\paragraph{Which way is positive?}
Let $x$ point along the atomic drift, and let the hydrostatic stress $\sigma$ be positive in tension. With atomic volume $\Omega$, diffusivity $D$, drift force $F$ and $G=F/\Omega$, the atomic flux is $J=(D/k_BT)(\partial_x\sigma+G)$. Let an added atomic fraction $\delta C/C$ change the stress by $-B\,\delta C/C$, with $C=1/\Omega$ to leading order. Conservation of atoms then gives
\begin{equation}
\partial_t\sigma=\partial_x\left[\kappa(\partial_x\sigma+G)\right],\qquad \kappa=\frac{DB\Omega}{k_BT}.
\end{equation}
Take $\kappa=\kappa_1$ for $x<0$ and $\kappa_2$ for $x>0$, uniform $B$, $G$ and $T$, and $\sigma=0$ at $t=0$.

\paragraph{What can dimensions decide?}
The quantities $s=\sigma(0,t)$, $G$, $\kappa_1$, $\kappa_2$ and $t$ involve stress, length and time. Two groups remain in an infinite line:
\begin{equation}
\frac{s}{G\sqrt{\kappa_1t}}=f(r),\qquad r=\frac{\kappa_2}{\kappa_1}.
\end{equation}
Hence $s\propto G\sqrt t$ at every $t$, with no crossover in either. At fixed $D$, $T$ and $\Omega$, $s\propto\sqrt B$. Reflection $x\to-x$ swaps the two $\kappa$ and reverses $G$, so swapping the segments reverses $s$.

\paragraph{Where does the difference of roots come from?}
On each side the decaying solution is
\begin{equation}
\sigma=s(t)\,E\!\left(\frac{|x|}{2\sqrt{\kappa_it}}\right),\qquad E(u)=e^{-u^2}-\sqrt\pi\,u\,\mathrm{erfc}\,u.
\end{equation}
Since $E(0)=1$ and $E'(0)=-\sqrt\pi$, equal fluxes at the junction require
\begin{equation}
\kappa_1G+\frac{s}{2}\sqrt{\frac{\pi\kappa_1}{t}}=\kappa_2G-\frac{s}{2}\sqrt{\frac{\pi\kappa_2}{t}} .
\end{equation}
Dividing $\kappa_2-\kappa_1$ by $\sqrt{\kappa_1}+\sqrt{\kappa_2}$ leaves
\begin{equation}
s(t)=2G\sqrt{\frac t\pi}\left(\sqrt{\kappa_2}-\sqrt{\kappa_1}\right).
\end{equation}
For $G>0$ the junction is in tension when $\kappa_2>\kappa_1$.

\paragraph{When is a step small?}
Put $r=1+\epsilon$. Expanding the root for small $\epsilon$, and factoring it for large $r$, gives
\begin{equation}
s=G\epsilon\sqrt{\frac{\kappa_1t}{\pi}}\left(1-\frac{\epsilon}{4}+\cdots\right),\qquad
s=2G\sqrt{\frac{\kappa_2t}{\pi}}\left(1-r^{-1/2}\right).
\end{equation}
For $r>1$ the leading forms meet when $r-1=2\sqrt r$, at $r_\times=3+2\sqrt2$. For $r\ll1$, $s=-2G\sqrt{\kappa_1t/\pi}\,(1-\sqrt r)$; by reflection the corresponding crossover is $1/r_\times$.

\paragraph{When does a line stop being long?}
Block the flux at $x=-L_1$ and $x=L_2$. With Laplace variable $p$, $q_i=\sqrt{p/\kappa_i}$ and $\theta_i=q_iL_i$, the transformed stress on the left is
\begin{equation}
\hat\sigma=\frac{\hat s\cosh[q_1(x+L_1)]-(G/pq_1)\sinh q_1x}{\cosh\theta_1}.
\end{equation}
On the right, replace index 1 by 2 and $x+L_1$ by $L_2-x$. Flux continuity yields
\begin{equation}
\hat s=\frac{G}{p^{3/2}}\,
\frac{\kappa_2(1-1/\cosh\theta_2)-\kappa_1(1-1/\cosh\theta_1)}
{\sqrt{\kappa_1}\tanh\theta_1+\sqrt{\kappa_2}\tanh\theta_2}.
\end{equation}
For large $\theta_i$, $1/\cosh\theta_i\to2e^{-\theta_i}$ and $\tanh\theta_i\to1$. Inversion gives the leading early correction
\begin{equation}
\delta s=\frac{4G\sqrt{t/\pi}}{\sqrt{\kappa_1}+\sqrt{\kappa_2}}
\left[\kappa_1E(u_1)-\kappa_2E(u_2)\right],\qquad u_i=\frac{L_i}{2\sqrt{\kappa_it}} .
\end{equation}
The pole at $p=0$ gives the late limit $G(L_2-L_1)/2$, free of both diffusivities. The other poles, $p=-\lambda$, satisfy $\sqrt{\kappa_1}\tan\varphi_1+\sqrt{\kappa_2}\tan\varphi_2=0$ with $\varphi_i=L_i\sqrt{\lambda/\kappa_i}$. If neither cosine vanishes, each adds $Ae^{-\lambda t}$, where
\begin{equation}
A=\frac{2G}{\lambda}\,\frac{\kappa_2(\sec\varphi_2-1)-\kappa_1(\sec\varphi_1-1)}{L_1\sec^2\varphi_1+L_2\sec^2\varphi_2}.
\end{equation}

\paragraph{What does a grain-size step give in copper?}
Assume that boundaries parallel to the line, of width $\delta$ and spacing $d$, carry all the flux. Their area fraction gives $D=\delta D_b/d$, so $r=d_1/d_2$ and $s\propto d_2^{-1/2}-d_1^{-1/2}$.

Take $d_1=$ 1000 nm, $d_2=$ 250 nm, $T=$ 600 K and $t=$ 100000 s. Assumed parameters are $\delta=$ 0.5 nm, $D_b=$ 0.02 $\mu$m$^2$/s, $\Omega=$ 0.012 nm$^3$ and $G=$ 4 MPa/$\mu$m. For assumed rigid confinement and hydrostatic stress, $B=(C_{11}+2C_{12})/3$. The compiled room-temperature values listed by Blaschke, $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa, give $B=$ 137 GPa, assumed unchanged at $T$.

The model then has $\kappa_1=$ 1980 nm$^2$/s, $\kappa_2=$ 7930 nm$^2$/s and a tensile junction stress of 63.6 MPa. Here $r=4$ lies below $r_\times$; the leading small-step and large-step forms overstate $s$ by factors of 3/2 and 2. At fixed $d_1$ the crossover lies at $d_2=$ 172 nm.

For blocked segments with $L_1=L_2=L=$ 100 $\mu$m, the early correction is −0.824 MPa. The slowest late mode has $\varphi_2=\alpha=\arctan\sqrt2$ and $\varphi_1=2\alpha$, hence
\begin{equation}
s\simeq\frac{GL}{2\sqrt3\,\alpha^2}\,e^{-\alpha^2\kappa_2t/L^2}.
\end{equation}
This falling form meets the rising $\sqrt t$ law at 2.69 times the chosen age. At late times the junction stress relaxes to zero, although the diffusivity step remains.

The passage from the rising $\sqrt t$ law to the slowest late mode is plotted for the blocked copper line, with $d_1=$ 1000 nm, $d_2=$ 250 nm, $T=$ 600 K and $L=$ 100 $\mu$m held fixed. The sum over the modes follows the $\sqrt t$ law at early ages and joins the falling exponential at late ones. Where the two forms meet, the summed stress lies below both, so their crossing marks the changeover but overstates the stress there.

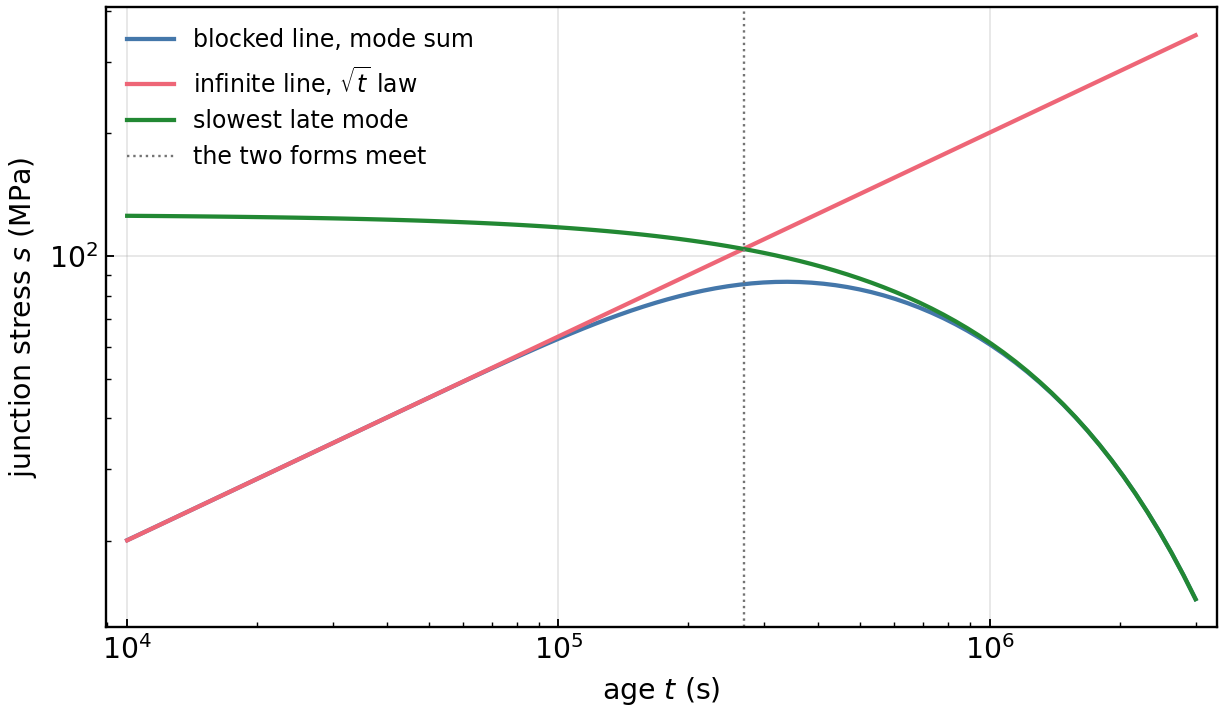

